\section{Moment accuracy of single-site alloy theories and the $1/Z$ error of the CPA}

Three effective-medium theories of a random binary alloy are compared by the number of density-of-states moments they reproduce: the virtual-crystal approximation (VCA), the average $t$-matrix approximation (ATA) and the coherent potential approximation (CPA). The result is that the VCA is correct for $\mu_0$ to $\mu_1$, the ATA for $\mu_0$ to $\mu_5$ and the CPA for $\mu_0$ to $\mu_7$. The first CPA error is derived with its prefactor and shown to fall as $1/Z$, where $Z$ is the number of neighbours.

\subsection{Premises and conventions}

The Hamiltonian has one orbital per site,
\begin{equation}
H_{ij}=\varepsilon_i\,\delta_{ij}+h_{ij},\qquad h_{ii}=0,\qquad h_{ij}=h_{ji}\ \text{real}.
\label{eq:H}
\end{equation}
The hopping $h_{ij}$ has finite range, is free of disorder, and makes all sites equivalent. Each site is independently of type A with probability $x$ or of type B with probability $1-x$, where $0<x<1$. The level separation is $\delta=\varepsilon_A-\varepsilon_B\neq0$. Energies are measured from the mean level, so that
\begin{equation}
\varepsilon_A=(1-x)\delta,\qquad \varepsilon_B=-x\delta,\qquad
\langle\varepsilon_i\rangle=0,\qquad w\equiv\langle\varepsilon_i^2\rangle=x(1-x)\delta^2 .
\end{equation}

Let $G(z)=(z-H)^{-1}$. The averaged local Green function has the expansion
\begin{equation}
\langle G_{00}(z)\rangle=\sum_{n\ge0}\frac{\mu_n}{z^{n+1}},\qquad \mu_n=\langle (H^n)_{00}\rangle ,
\end{equation}
and $\mu_n$ is the $n$th moment of the averaged density of states per site. The moments of an approximate theory are defined as the coefficients of the same expansion of its local Green function. All expansions below are power series in $1/z$, and $O(z^{-n})$ means that the series starts at $z^{-n}$ or later.

Moving the energy zero by $\bar\varepsilon$ changes $\mu_n$ into $\sum_k\binom{n}{k}\bar\varepsilon^{\,n-k}\mu_k$, in the exact and in the approximate theories alike. The number of correct moments and the error of the first incorrect one are therefore independent of the energy zero.

The hopping alone defines
\begin{equation}
M_n=(h^n)_{00},\qquad
F_0(z)=\big[(z-h)^{-1}\big]_{00}=\frac1z+\frac{M_2}{z^3}+\frac{M_3}{z^4}+\dots,\qquad
M_2=\sum_j h_{0j}^2 ,
\label{eq:F0}
\end{equation}
where $M_1=h_{00}=0$ was used.

\subsection{The three theories}

A single-site theory replaces every $\varepsilon_i$ by one self-energy $\Sigma(z)$. Its Green function is $\bar G=(z-\Sigma-h)^{-1}$, with local element $F(z)=F_0(z-\Sigma)$. The scattering of a real atom in this medium is described by
\begin{equation}
t_i=\frac{\varepsilon_i-\Sigma}{1-(\varepsilon_i-\Sigma)F}.
\label{eq:t}
\end{equation}

\textbf{VCA.} The medium has the mean level, so $\Sigma_V=0$.

\textbf{ATA.} The atoms are embedded in the VCA medium, where $t_i^0=\varepsilon_i/(1-\varepsilon_iF_0)$. The self-energy $\Sigma_A$ is that of a uniform site whose $t$-matrix in the VCA medium equals the average:
\begin{equation}
\frac{\Sigma_A}{1-\Sigma_AF_0}=\langle t^0\rangle
\quad\Longrightarrow\quad
\Sigma_A=\frac{\langle t^0\rangle}{1+\langle t^0\rangle F_0}=\frac{wF_0}{1-\kappa F_0},\qquad \kappa=(1-2x)\delta .
\label{eq:ATA}
\end{equation}
The last form follows from inserting the two levels, with $\varepsilon_A\varepsilon_B=-w$ and $\varepsilon_A+\varepsilon_B=\kappa$.

\textbf{CPA.} The medium is chosen so that $\langle t_i\rangle=0$. Clearing the denominators in this average gives
\begin{equation}
\Sigma=-(\varepsilon_A-\Sigma)(\varepsilon_B-\Sigma)F=F\,(w+\kappa\Sigma-\Sigma^2).
\label{eq:CPA}
\end{equation}
The solution used is the one with $\Sigma\to0$ for $|z|\to\infty$. Since $F=1/z+\dots$, equation \eqref{eq:CPA} fixes each coefficient of $\Sigma$ by the preceding ones, starting with $\Sigma=w/z+O(z^{-2})$.

\subsection{Multiple scattering in the CPA medium}

Let $W$ and $t$ be the diagonal matrices with elements $\varepsilon_i-\Sigma$ and $t_i$. The exact Green function is
\begin{equation}
G=\bar G+\bar G\,T\,\bar G,\qquad T=W+W\bar G\,T .
\end{equation}
Split $\bar G=F\,\mathbf 1+\tilde G$, where $\tilde G$ contains the off-diagonal elements. Then $(1-WF)T=W+W\tilde GT$. Multiplication by $(1-WF)^{-1}$ and iteration give
\begin{equation}
T=t+t\tilde GT=t+t\tilde Gt+t\tilde Gt\tilde Gt+t\tilde Gt\tilde Gt\tilde Gt+\dots
\label{eq:T}
\end{equation}
Because $\tilde G_{ii}=0$, neighbouring factors $t$ belong to different sites.

Now average \eqref{eq:T}. The sites are independent and $\langle t_i\rangle=0$, so a term vanishes if any site occurs in it once. The surviving terms are found by counting the factors $t$:
\begin{itemize}
\item One factor gives $\langle t_i\rangle=0$.
\item Two factors belong to different sites, and each site occurs once. The average is zero.
\item Three factors can at most follow the pattern $i,j,i$. Site $j$ occurs once, and the average is zero.
\item Four factors survive if two sites occur twice each without standing next to themselves. This leaves the pattern $i,j,i,j$.
\end{itemize}
The first neglected term is therefore
\begin{equation}
\langle T\rangle_{ij}^{(4)}=\langle t^2\rangle^2\,\bar G_{ij}^{\,3},\qquad i\neq j .
\label{eq:T4}
\end{equation}

\subsection{CPA: correct to $\mu_7$, first error in $\mu_8$}

For large $|z|$ the ingredients behave as
\begin{equation}
t_i=\varepsilon_i+O(z^{-1}),\qquad \langle t^2\rangle=w+O(z^{-1}),\qquad
\bar G_{ii}=\frac1z+O(z^{-2}),\qquad \bar G_{ij}=\frac{h_{ij}}{z^2}+O(z^{-3})\quad(i\neq j).
\end{equation}
The error of the CPA Green function is
\begin{equation}
\langle G_{00}\rangle-F=\sum_{ij}\bar G_{0i}\,\langle T\rangle_{ij}\,\bar G_{j0}.
\label{eq:err}
\end{equation}
A term of $T$ with $n$ factors $t$ contains $n-1$ off-diagonal elements and is $O(z^{-2(n-1)})$. The two outer factors in \eqref{eq:err} contribute at least $z^{-2}$. Terms with five or more factors are thus $O(z^{-10})$.

In the four-factor term, $\langle T\rangle_{ij}$ starts at $z^{-6}$ and $i\neq j$. At most one of the outer elements can then be diagonal. The leading contributions have $i=0$ or $j=0$, and they are equal by the symmetry of $h$. Each has the form
\begin{equation}
\frac1z\cdot\frac{w^2h_{0j}^3}{z^6}\cdot\frac{h_{0j}}{z^2}=\frac{w^2h_{0j}^4}{z^9}.
\end{equation}
If neither $i$ nor $j$ is site 0, the contribution is $O(z^{-10})$. Adding the two leading cases gives
\begin{equation}
\langle G_{00}\rangle-F=\frac{2w^2}{z^9}\sum_jh_{0j}^4+O(z^{-10}).
\end{equation}
The coefficient of $z^{-9}$ is the eighth moment. Hence $\mu_0$ to $\mu_7$ are correct and
\begin{equation}
\boxed{\;\mu_8-\mu_8^{\rm CPA}=2x^2(1-x)^2\delta^4\sum_jh_{0j}^4\;}
\label{eq:main}
\end{equation}
The right-hand side is positive, so the CPA eighth moment is too small.

\subsection{VCA and ATA}

The VCA moments are the $M_n$. The exact values are $\mu_1=0=M_1$ and $\mu_2=\langle\varepsilon_0^2\rangle+M_2=w+M_2$. The VCA thus fails first at the second moment, with the deficit
\begin{equation}
\mu_2-\mu_2^{\rm VCA}=w .
\end{equation}

For the ATA it suffices to compare with the CPA, which is correct to $\mu_7$. Let $\Sigma$ and $F$ be the CPA quantities. Equations \eqref{eq:CPA} and \eqref{eq:ATA} can be rewritten as
\begin{equation}
\frac{w}{\Sigma}=\frac1F-\kappa+\Sigma,\qquad \frac{w}{\Sigma_A}=\frac1{F_0}-\kappa .
\label{eq:inv}
\end{equation}
Inversion of \eqref{eq:F0} gives $1/F_0(z)=z-\Delta(z)$ with $\Delta(z)=M_2/z+M_3/z^2+O(z^{-3})$. Therefore $1/F=z-\Sigma-\Delta(z-\Sigma)$, and the difference of the two relations in \eqref{eq:inv} is
\begin{equation}
\frac{w}{\Sigma}-\frac{w}{\Sigma_A}=\Delta(z)-\Delta(z-\Sigma)=-\frac{M_2\Sigma}{z^2}+O(z^{-4})=-\frac{wM_2}{z^3}+O(z^{-4}).
\end{equation}
Multiply by $-\Sigma\Sigma_A/w$ and use $\Sigma\Sigma_A=w^2/z^2+O(z^{-3})$:
\begin{equation}
\Sigma-\Sigma_A=\frac{w^2M_2}{z^5}+O(z^{-6}).
\end{equation}
Since $F_0(z-\Sigma)-F_0(z-\Sigma_A)=(\Sigma-\Sigma_A)\,[z^{-2}+O(z^{-3})]$, the Green functions differ first at $z^{-7}$. The ATA is correct for $\mu_0$ to $\mu_5$, and
\begin{equation}
\mu_6-\mu_6^{\rm ATA}=w^2M_2=x^2(1-x)^2\delta^4\sum_jh_{0j}^2 .
\end{equation}

\subsection{The $1/Z$ law}

Let each site have $Z$ neighbours with the same hopping $h$, and let all other hopping vanish. Then $M_2=Zh^2$ and $\sum_jh_{0j}^4=Zh^4=M_2^2/Z$, so that
\begin{equation}
\mu_8-\mu_8^{\rm CPA}=\frac{2w^2M_2^2}{Z}.
\label{eq:Z}
\end{equation}
At fixed $w$ and $M_2$ this error is proportional to $1/Z$.

The relative error can be bounded. The averaged density of states is non-negative and has unit weight, so Jensen's inequality gives $\mu_8\ge\mu_2^4=(w+M_2)^4$. From $(w-M_2)^2\ge0$ follows $4wM_2\le(w+M_2)^2$. Together,
\begin{equation}
\frac{\mu_8-\mu_8^{\rm CPA}}{\mu_8}\le\frac{2w^2M_2^2}{Z\,(w+M_2)^4}\le\frac1{8Z}.
\label{eq:bound}
\end{equation}
On a hypercubic lattice in $d$ dimensions $Z=2d$. With the scaling $h=\sqrt{M_2/Z}$, which keeps $M_2$ fixed, the $\mu_8$ error vanishes for $d\to\infty$. The ATA deficit $w^2M_2$ and the VCA deficit $w$ stay unchanged in this limit.

\subsection{Illustration: a bcc Mo--Nb model d band}

The d band is modelled by one orbital per site on the bcc lattice, with A = Nb, B = Mo and $x=1/2$. The level separation $\delta=$ 1 eV and the nearest-neighbour hopping $h=$ 0.5 eV are assumed parameters, so the results belong to the model.

\textbf{Hopping moments.} A bcc nearest-neighbour step changes each of the three Cartesian coordinates by plus or minus half a lattice constant, with all eight sign combinations allowed. A closed walk of $2n$ steps must return in each coordinate separately, hence
\begin{equation}
M_{2n}=h^{2n}\binom{2n}{n}^{3},\qquad M_{2n+1}=0 .
\end{equation}

\textbf{CPA moments.} For $x=1/2$ one has $\kappa=0$ and $w=\delta^2/4$, and \eqref{eq:CPA} becomes $\Sigma=F(w-\Sigma^2)$. Insert
\begin{equation}
F=\frac1{z-\Sigma}+\frac{M_2}{(z-\Sigma)^3}+\frac{M_4}{(z-\Sigma)^5}+\frac{M_6}{(z-\Sigma)^7}+\frac{M_8}{(z-\Sigma)^9}+\dots
\label{eq:Fbcc}
\end{equation}
and compare powers of $1/z$ one after the other. This yields
\begin{equation}
\Sigma=\frac wz+\frac{wM_2}{z^3}+\frac{wM_4+w^2M_2}{z^5}+\frac{wM_6+3w^2M_4+w^3M_2}{z^7}+O(z^{-9}).
\end{equation}
Putting this series back into \eqref{eq:Fbcc} and collecting the coefficients of $z^{-7}$ and $z^{-9}$ gives
\begin{align}
\mu_6&=M_6+w(6M_4+3M_2^2)+9w^2M_2+w^3,\\
\mu_8^{\rm CPA}&=M_8+8w(M_6+M_2M_4)+w^2(20M_4+16M_2^2)+16w^3M_2+w^4 .
\end{align}
The sixth moment carries no label because the CPA value is the correct one. The correct eighth moment follows by adding \eqref{eq:main}, which is here $16w^2h^4$.

\textbf{Numbers.} The parameters give $w=$ 0.250 eV$^2$ and $M_2=$ 2.00 eV$^2$. The correct eighth moment is $\mu_8=$ 1665.3 eV$^8$, and the CPA misses 0.0625 eV$^8$ of it. For each theory the first incorrect moment is:

\begin{center}
\begin{tabular}{llll}
Theory & First incorrect moment & Deficit & Relative deficit \\
\hline
VCA & $\mu_2$ & $w$ & 11.1 \% \\
ATA & $\mu_6$ & $w^2M_2$ & 0.0837 \% \\
CPA & $\mu_8$ & $2w^2M_2^2/Z$ & 0.00375 \% \\
\end{tabular}
\end{center}

For $Z=8$ the bound \eqref{eq:bound} is 1.56 \%, and the CPA deficit of 0.00375 \% lies below it.

How does the relative deficit of each theory's first incorrect moment change with the strength of the disorder? The plot shows it against the level separation $\delta$ for the bcc model with $x=1/2$ and $h=$ 0.5 eV held fixed. The VCA deficit keeps growing with $\delta$, whereas those of the ATA and the CPA pass through a maximum, and the CPA curve stays well below its bound throughout.

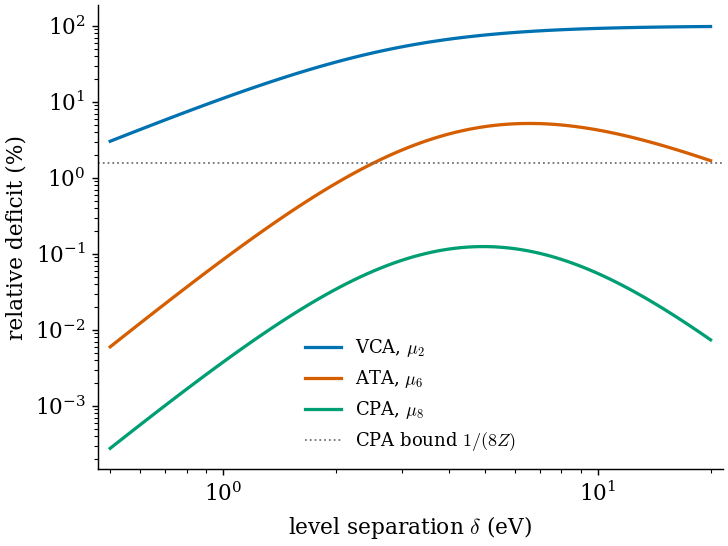

